Dear colleague,

Heating your PbS crystal by a small $\Delta T$ moves its gap and broadens its absorption edge at the same time. Below I show that both effects multiply one and the same function, the first energy derivative of the dielectric function, and that a single complex factor tells them apart.

\textbf{Premises and conventions.} Fields vary as $e^{-i\omega t}$, so absorption means $\varepsilon_2>0$ in $\varepsilon=\varepsilon_1+i\varepsilon_2$. The photon energy is $E=\hbar\omega$. Near the edge I take
\begin{equation}
\varepsilon(E,T)=f(z),\qquad z=E-E_g(T)+i\Gamma(T),\qquad \Gamma>0 ,
\label{eq:premise}
\end{equation}
with four conditions:
\begin{enumerate}
\item $f$ is analytic in the upper half of the $z$ plane.
\item $f$ itself does not depend on temperature, so the strength of the edge and its background stay fixed.
\item $\Gamma$ does not depend on $E$, and $E_g$ and $\Gamma$ are differentiable in $T$.
\item The heating is uniform and slow enough that the crystal has, at each moment, the equilibrium $\varepsilon$ of its momentary temperature.
\end{enumerate}
The width $\Gamma$ is a half-width: for a pole, $f=-A/z$ with $A>0$, the absorption is $A\Gamma/[(E-E_g)^2+\Gamma^2]$, which drops to half its peak at $|E-E_g|=\Gamma$. I abbreviate
\begin{equation}
\alpha=\frac{dE_g}{dT},\qquad \gamma=\frac{d\Gamma}{dT},
\end{equation}
both taken at constant pressure, so that $\alpha$ includes the effect of thermal expansion.

\textbf{The first-derivative form.} At fixed photon energy, heating displaces the argument of $f$ by
\begin{equation}
\Delta z=(-\alpha+i\gamma)\,\Delta T
\end{equation}
to first order in $\Delta T$. Because $f$ is analytic, its derivative $f'(z)$ is the same for a displacement in any direction of the complex plane. Hence $\Delta\varepsilon=f'(z)\,\Delta z$, whether the displacement is real, imaginary or mixed. At fixed temperature, on the other hand, $\partial z/\partial E=1$, so that $\partial\varepsilon/\partial E=f'(z)$. Eliminating $f'$ gives
\begin{equation}
\Delta\varepsilon=(-\alpha+i\gamma)\,\frac{\partial\varepsilon}{\partial E}\,\Delta T .
\label{eq:main}
\end{equation}
The gap shift multiplies $\partial\varepsilon/\partial E$ by a real number and the broadening multiplies it by an imaginary one. The two contributions are therefore in quadrature in the complex plane of $\varepsilon$. This phase is not a time delay: under the fourth condition both contributions follow the temperature without lag.

Separating real and imaginary parts, we find
\begin{align}
\Delta\varepsilon_1&=-\left(\alpha\,\frac{\partial\varepsilon_1}{\partial E}+\gamma\,\frac{\partial\varepsilon_2}{\partial E}\right)\Delta T,\\
\Delta\varepsilon_2&=\left(-\alpha\,\frac{\partial\varepsilon_2}{\partial E}+\gamma\,\frac{\partial\varepsilon_1}{\partial E}\right)\Delta T .
\end{align}
In a spectrum of $\Delta\varepsilon_2$ alone, the shift thus appears as the derivative of $\varepsilon_2$, and the broadening as the derivative of $\varepsilon_1$. The common shape belongs to the complex function.

\textbf{The phase.} Write $-\alpha+i\gamma=\rho e^{i\varphi}$. Then
\begin{equation}
\rho=\sqrt{\alpha^2+\gamma^2},\qquad \cos\varphi=-\frac{\alpha}{\rho},\qquad \sin\varphi=\frac{\gamma}{\rho},\qquad \tan\varphi=-\frac{\gamma}{\alpha}\quad(\alpha\neq0).
\end{equation}
The ratio $\gamma/\alpha$ fixes $\varphi$ up to a multiple of $\pi$, and the sign of $\alpha$ removes that ambiguity. Your gap widens on heating, so $\alpha>0$ and
\begin{equation}
\varphi=\pi-\arctan\frac{\gamma}{\alpha}.
\label{eq:phase}
\end{equation}
A gap that narrows at the same rate, with the same $\gamma$, would have $\varphi=\arctan(\gamma/|\alpha|)$. Reversing $\alpha$ reverses the shift contribution but leaves the broadening contribution as it was, so for $\gamma\neq0$ the spectrum is not simply inverted.

If you determine the complex $\Delta\varepsilon$ and $\partial\varepsilon/\partial E$, divide one by the other wherever the derivative is nonzero. Equation \eqref{eq:main} says that the quotient is $(-\alpha+i\gamma)\Delta T$ at every such photon energy. Minus its imaginary part over its real part is $\gamma/\alpha$, for which you need not know $\Delta T$.

\textbf{From $\varepsilon$ to reflectance.} Consider normal incidence from vacuum on a crystal thick enough that no light returns from its back face. With $n=\sqrt{\varepsilon}$, the amplitude $r=(n-1)/(n+1)$ gives $R=|r|^2$ and $\ln R=2\,\mathrm{Re}\ln r$. Differentiation yields
\begin{equation}
\frac{d\ln r}{d\varepsilon}=\left(\frac{1}{n-1}-\frac{1}{n+1}\right)\frac{dn}{d\varepsilon}
=\frac{2}{\varepsilon-1}\cdot\frac{1}{2n}=\frac{1}{\sqrt{\varepsilon}\,(\varepsilon-1)} ,
\end{equation}
and therefore, to first order,
\begin{equation}
\frac{\Delta R}{R}=\mathrm{Re}\left[C\,\Delta\varepsilon\right]
=\rho\,\Delta T\;\mathrm{Re}\left[C\,e^{i\varphi}\,\frac{\partial\varepsilon}{\partial E}\right],\qquad
C=\frac{2}{\sqrt{\varepsilon}\,(\varepsilon-1)} .
\label{eq:refl}
\end{equation}

\textbf{A model edge for PbS.} For the illustration I assume a three-dimensional band edge,
\begin{equation}
f(z)=b+iS\sqrt{z/W},
\label{eq:edge}
\end{equation}
with the principal square root, which is analytic in the upper half-plane. For $\Gamma\to0$ its imaginary part is $S\sqrt{(E-E_g)/W}$ above the gap and zero below it. I assume $S=2$ and $W=100$ meV. For the background $b$ I assume the compiled high-frequency dielectric constant of PbS, $17.2$ (Pishtshev 2010, temperature not stated).

For the width I assume scattering by longitudinal optical phonons of fixed energy $\hbar\omega_{\mathrm{LO}}$:
\begin{equation}
\Gamma=\Gamma_0+\Gamma_1 N,\qquad N=\frac{1}{e^{x}-1},\qquad x=\frac{\hbar\omega_{\mathrm{LO}}}{k_BT}.
\end{equation}
Since $dx/dT=-x/T$ and $N+1=e^x/(e^x-1)$,
\begin{equation}
\gamma=\Gamma_1\,\frac{x}{T}\,\frac{e^x}{(e^x-1)^2}=\Gamma_1\,\frac{x}{T}\,N(N+1).
\end{equation}
The compiled LO frequency, $213.7$ cm$^{-1}$ at 300 K (Rakita 2019), corresponds to $\hbar\omega_{\mathrm{LO}}=26.5$ meV. At $T=300$ K this gives $N=0.560$. With assumed widths $\Gamma_0=5$ meV and $\Gamma_1=40$ meV, the model has
\begin{equation}
\Gamma=27.4\ \mathrm{meV},\qquad \gamma=0.119\ \mathrm{meV/K}.
\end{equation}
I assume a gap coefficient $\alpha=0.5$ meV/K, positive as your crystal requires. Equation \eqref{eq:phase} then gives $\gamma/\alpha=0.239$ and $\varphi=166.6$ degrees.

Now set the photon energy equal to the gap at $T$, so $z=i\Gamma$. The numerical value of the gap is not needed. From \eqref{eq:edge},
\begin{equation}
\varepsilon=b+S\sqrt{\frac{\Gamma}{W}}\,e^{3i\pi/4},\qquad
\frac{\partial\varepsilon}{\partial E}=\frac{iS}{2\sqrt{Wz}}=\frac{S}{2\sqrt{W\Gamma}}\,e^{i\pi/4}.
\end{equation}
The derivative has modulus $19.1$ eV$^{-1}$. For heating by $\Delta T=1$ K, equations \eqref{eq:main} and \eqref{eq:refl} give:

\begin{center}
\begin{tabular}{lccc}
Contribution & $\Delta\varepsilon_1$ & $\Delta\varepsilon_2$ & $\Delta R/R$ (\%)\\
\hline
Gap shift & $-0.00676$ & $-0.00676$ & $-0.0230$\\
Broadening & $-0.00161$ & $0.00161$ & $-0.0048$\\
Together & $-0.00837$ & $-0.00514$ & $-0.0277$
\end{tabular}
\end{center}

At this photon energy the widening gap lowers the absorption while the broadening raises it, yet both lower the reflectance. If the model gap narrowed at the same rate instead, the two reflectance contributions would oppose each other and leave $\Delta R/R=0.0182$\,\%, of opposite sign and smaller magnitude.

The separation of $\Delta\varepsilon_2$ into a shift term and a broadening term is plotted here across the model edge, for heating by 1 K at $T=300$ K with $\alpha=0.5$ meV/K, $\gamma=0.119$ meV/K, $\Gamma=27.4$ meV, $S=2$ and $W=100$ meV. The shift lowers the absorption most strongly above the gap, whereas the broadening raises it most strongly below. Their sum changes sign 54 meV below the gap.

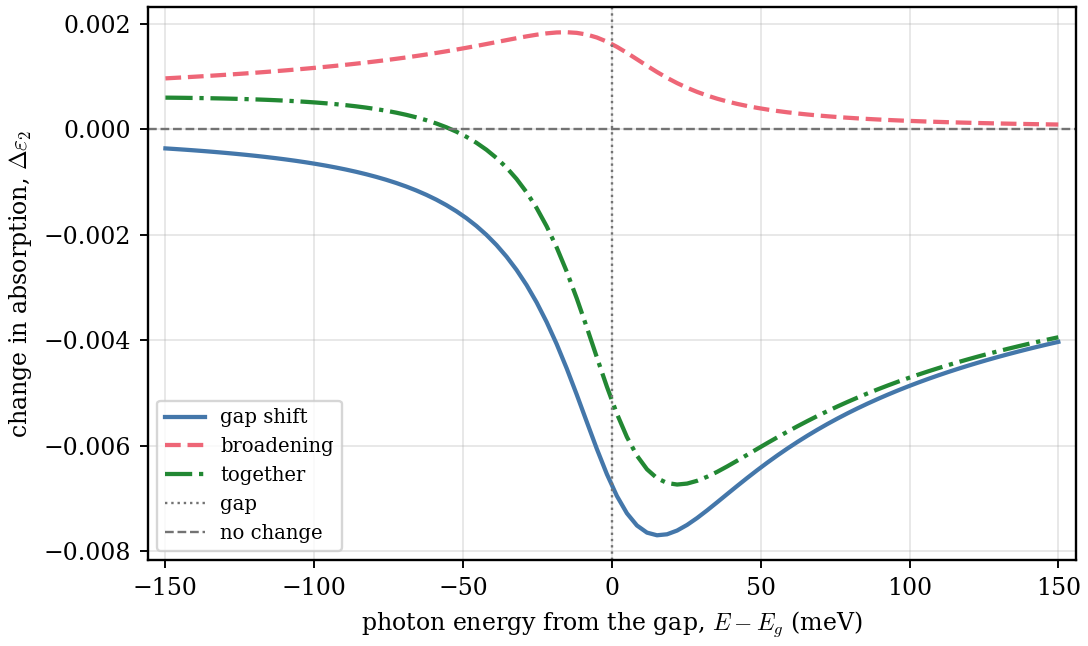

As a check on the linear step, I also computed the model reflectance at both temperatures without expanding in $\Delta T$, keeping $\alpha$ constant. The relative change is $-0.0278$\,\%, within two percent of the first-derivative result $-0.0277$\,\%.